# Lattice permittivity from the two minima of one reflectance curve

The curves are calculated normal-incidence reflectances of a thick sample holding a classical Drude electron gas, with a relaxation time of 1 ps. B is the gas without a field. A and C are the two circular polarizations at 5 T, with C turning in the same sense as the electrons' cyclotron motion. The lattice permittivity $\varepsilon_b$ is real and constant, but it is not printed on the plot. Curve C alone fixes it, through its shallow valley at low energy and its deep minimum beyond the edge.

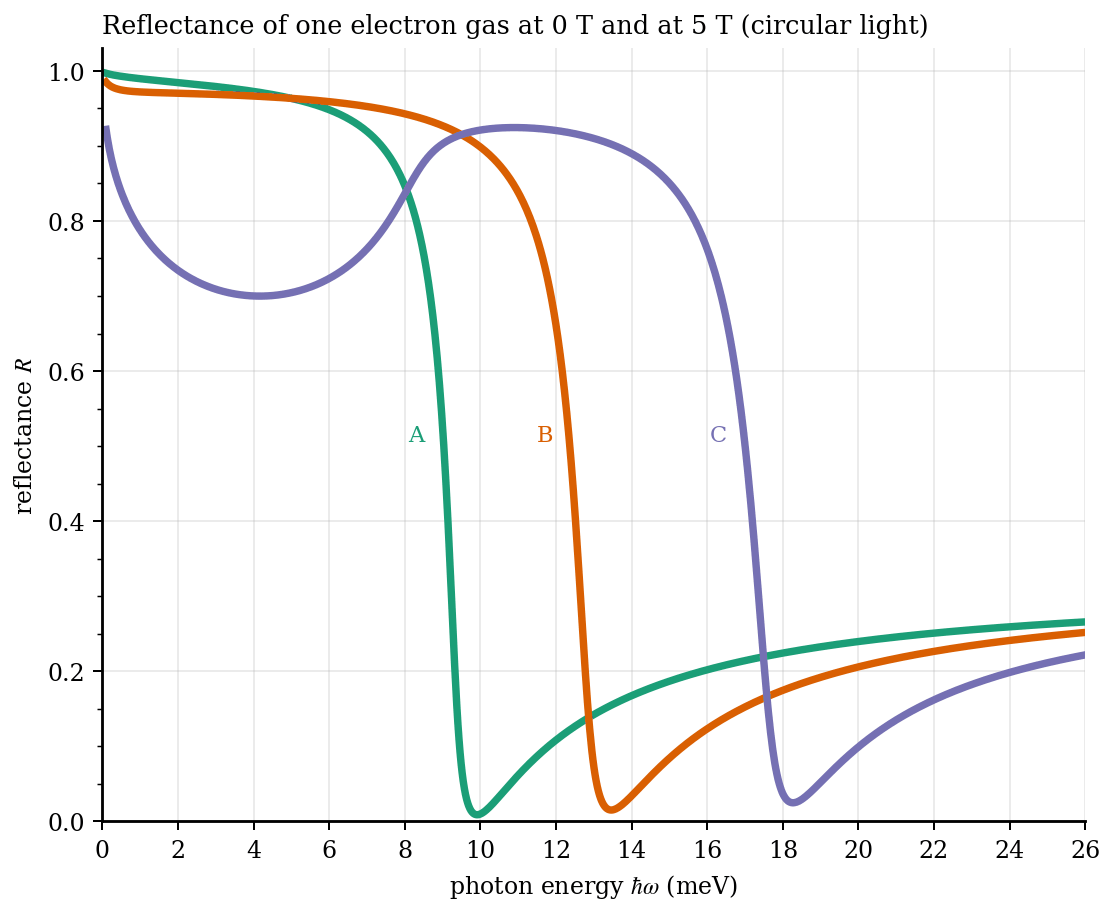

**Claim.** Let the valley lie at $\omega_v$, with permittivity $\varepsilon_v$ there, and the deep minimum at $\omega_0$. Without damping,

$$\varepsilon_b-1=(\varepsilon_v-1)\left(\frac{\omega_v}{\omega_0-\omega_v}\right)^2 .$$

**Proof.** For C, with cyclotron frequency $\omega_c$ and screened plasma frequency $\omega_p$,

$$\varepsilon=\varepsilon_b\left[1-\frac{\omega_p^2}{\omega(\omega-\omega_c)}\right].$$

This is symmetric about $\omega_c/2$. With $x=\omega-\omega_c/2$, the poles sit at $x=\pm\omega_c/2$, the zeros of $\varepsilon-1$ at some $\pm x_0$, and the limit at large $x$ is $\varepsilon_b-1$. Hence

$$\varepsilon-1=(\varepsilon_b-1)\,\frac{x^2-x_0^2}{x^2-\omega_c^2/4},\qquad x_0>\frac{\omega_c}{2}.$$

Between the poles $\varepsilon$ exceeds 1 and is smallest at $x=0$. Reflectance rises with $\varepsilon$ there, so $\omega_v=\omega_c/2$. It vanishes at $x=x_0$, so $\omega_0=\omega_v+x_0$. Setting $x=0$ gives the claim. ∎

**Test.** The valley floor is at $R\approx0.70$, so the index there is $(1+\sqrt R)/(1-\sqrt R)\approx11.24$ and $\varepsilon_v\approx126$. Take $\hbar\omega_0\approx18.3$ meV and read $\hbar\omega_v$ from the bottom of the valley. The right-hand side comes out near 11, so $\varepsilon_b\approx12$. An error of 0.01 in $R$ moves this by about 0.9, and 0.1 meV in $\hbar\omega_v$ by about 0.7.

Curve A checks the identification of the valley. Reversing the rotation replaces $\omega_c$ by $-\omega_c$, which puts A's minimum at $\omega_0-2\omega_v$. Step left from C's deep minimum by twice your valley energy and compare with where A bottoms out.

The deep minima stop short of zero because of damping, which also raises $\hbar\omega_0$ by 0.13 meV and $\hbar\omega_v$ by 0.03 meV. These shifts act on the result in opposite directions, and with the slightly lower valley floor included, damping lowers the inferred $\varepsilon_b$ by only about 0.1.

The right-hand tails are a weaker source. At 26 meV, A has reached $R\approx0.27$ and is still rising, which by itself says only $\varepsilon_b\gtrsim10$. The valley does better, although it lies far below the plasma edge. In a polar semiconductor, however, optical phonons make $\varepsilon_b$ depend on frequency, and the formula would then mix its values at $\omega_v$ and $\omega_0$.